# Ensemble Hartree-exchange: inferring the π*² integrals of O₂

## Limit definition

An ensemble $\Gamma=\sum_k w_k|\Psi_k\rangle\langle\Psi_k|$ has orthonormal states and fixed, non-increasing, non-negative weights summing to one. With kinetic energy $T$, electron repulsion $W$ and density $n$, define

$$F^{\lambda,w}[n]=\min_{\Gamma\to n}\mathrm{Tr}\,\Gamma(T+\lambda W),\qquad T_s^w=F^{0,w}.$$

Degenerate minimisers $\Gamma_s$ at $\lambda=0$ can give different $\mathrm{Tr}\,\Gamma_sW$: this is the non-uniqueness problem. Let $\Gamma_\lambda$ be a minimiser at $\lambda>0$. Using $\mathrm{Tr}\,\Gamma_\lambda T\ge T_s^w$, and any $\Gamma_s$ as a trial ensemble,

$$\mathrm{Tr}\,\Gamma_\lambda W\le\frac{F^{\lambda,w}-T_s^w}{\lambda}\le\mathrm{Tr}\,\Gamma_sW.$$

Assume that the minimisers exist and that $\Gamma_\lambda$ converges, together with its repulsion energy, to some $\Gamma_s$. Then

$$E_{\rm Hx}^w[n]\equiv\lim_{\lambda\to0^+}\frac{F^{\lambda,w}-T_s^w}{\lambda}=\min_{\Gamma_s}\mathrm{Tr}\,\Gamma_sW.$$

## Model

Assume every $\Gamma_s$ lies in the six-state space of a closed, cylindrically symmetric core plus two electrons in the real π* orbitals $x=f\cos\varphi$ and $y=f\sin\varphi$. Here $\varphi$ is the azimuth about the bond, and $f$ is independent of it. Core-core and core-valence repulsion add a constant $C$.

Write $(ab|cd)$ for the Coulomb energy between the distributions $ab$ and $cd$. The unknowns are $J=(xx|yy)$ and $Q=(xy|xy)>0$. Integrals odd in $y$ vanish by reflection. Rotating $x$ into $(x+y)/\sqrt2$ preserves $U=(xx|xx)$, so $U=(U+J+2Q)/2$, or $U=J+2Q$.

Since $Q$ couples $|xy\rangle$ to $|yx\rangle$ and $|xx\rangle$ to $|yy\rangle$, diagonalising $W$ gives:

| Term | Spatial function (unnormalised) | States | $W-C$ |
|---|---|---|---|
| $^3\Sigma_g^-$ | $xy-yx$ | 3 | $J-Q$ |
| $^1\Delta_g$ | $xy+yx$, $xx-yy$ | 2 | $J+Q$ |
| $^1\Sigma_g^+$ | $xx+yy$ | 1 | $J+3Q$ |

All six share one kinetic energy and the density $n=n_{\rm core}+x^2+y^2$. By the Gross–Oliveira–Kohn variational principle, the minimum puts the largest weights on the lowest eigenvalues.

Ensemble A has three weights $1/3$, and B has six weights $1/6$. With $e=E_{\rm Hx}^w-C$,

$$e_A=J-Q,\qquad e_B=J+Q/3.$$

## Data

These values of $G(\lambda)=F^{\lambda,w}-T_s^w-\lambda C$, all at the density $n$, are made for the exercise. Each has an independent standard error $\sigma$ = 0.001 eV.

| Coupling | $G_A$ (eV) | $G_B$ (eV) |
|---|---|---|
| $\ell$ = 0.1 | 1.313 | 1.393 |
| $2\ell$ = 0.2 | 2.282 | 2.427 |

## Inversion

Assume $G=e\lambda+b\lambda^2$ over this range, with a separate unknown $b$ for each ensemble. Eliminating $b$,

$$e=\frac{4G(\ell)-G(2\ell)}{2\ell},$$

so $e_A$ = 14.850 eV and $e_B$ = 15.725 eV. The parameters follow from

$$J=\frac{e_A+3e_B}{4},\qquad Q=\frac34(e_B-e_A).$$

Compared with their limits $e_A$ and $e_B$, the ratios $G/\lambda$ at $\ell$ = 0.1 are too low by 1.7 eV and 1.8 eV, more than the gap $e_B-e_A$ = 0.875 eV itself. The plot shows $G/\lambda$ against $\lambda$ at the fixed density $n$, where the assumed form of $G$ gives each ensemble a straight line $e+b\lambda$ through its two data points. The intercepts at $\lambda=0$ are $J-Q$ for A and $J+Q/3$ for B.

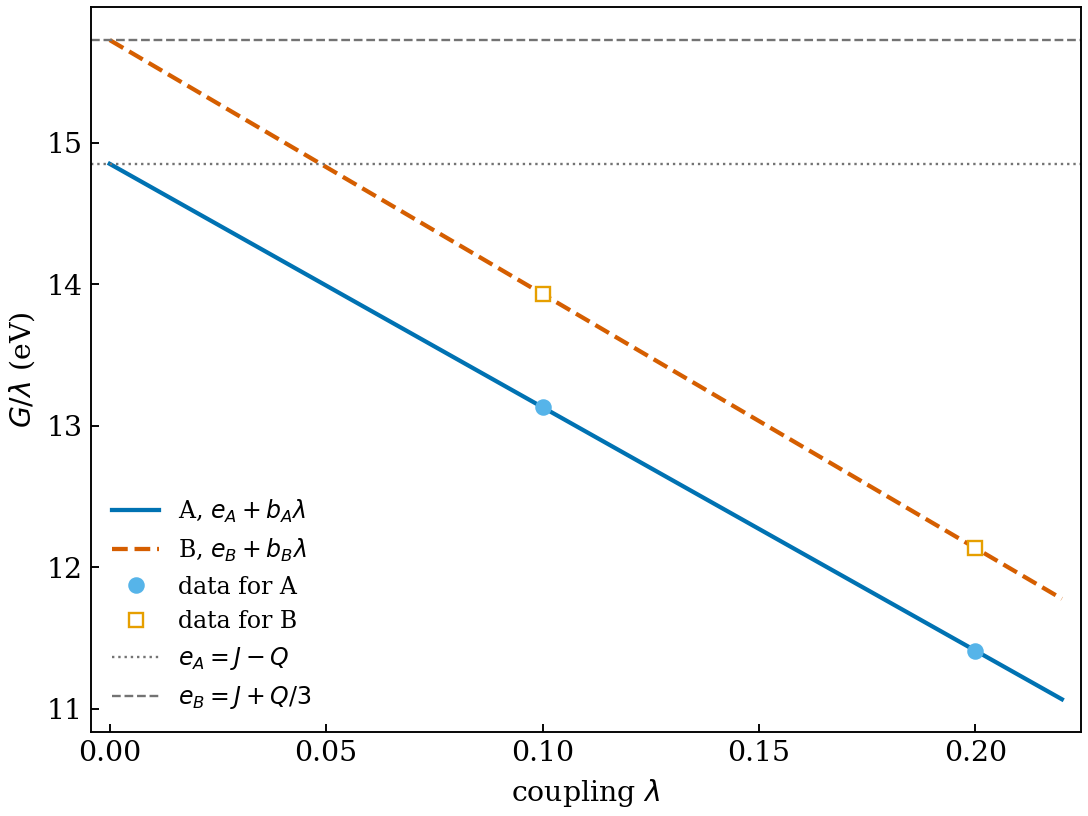

## Error propagation

These maps are linear, so independent variances add with squared coefficients:

$$\sigma_e=\frac{\sqrt{17}\,\sigma}{2\ell},\qquad\sigma_J=\frac{\sqrt{10}}{4}\sigma_e,\qquad\sigma_Q=\frac{3\sqrt2}{4}\sigma_e.$$

The model's parameters are therefore

- $J$ = 15.506 ± 0.016 eV,
- $Q$ = 0.656 ± 0.022 eV.

Their covariance is $3\sigma_e^2/8$. An additional term $c\lambda^3$ in $G$ would shift $e$ by $-2c\ell^2$, so halving $\ell$ quarters that bias but doubles the statistical error at fixed $\sigma$.

## Consequences

In the model's Hartree-exchange energy, $^1\Delta_g$ lies $2Q$ = 1.31 ± 0.04 eV above the triplet, and $^1\Sigma_g^+$ twice as high.

Placing A's weights on the three singlets preserves $n$ and $T_s^w$ but gives $\mathrm{Tr}\,\Gamma_sW=C+J+5Q/3$. This exceeds the triplet value by $8Q/3$ = 1.75 ± 0.06 eV. Density and kinetic energy cannot distinguish these two ensembles; the limit definition selects the triplet.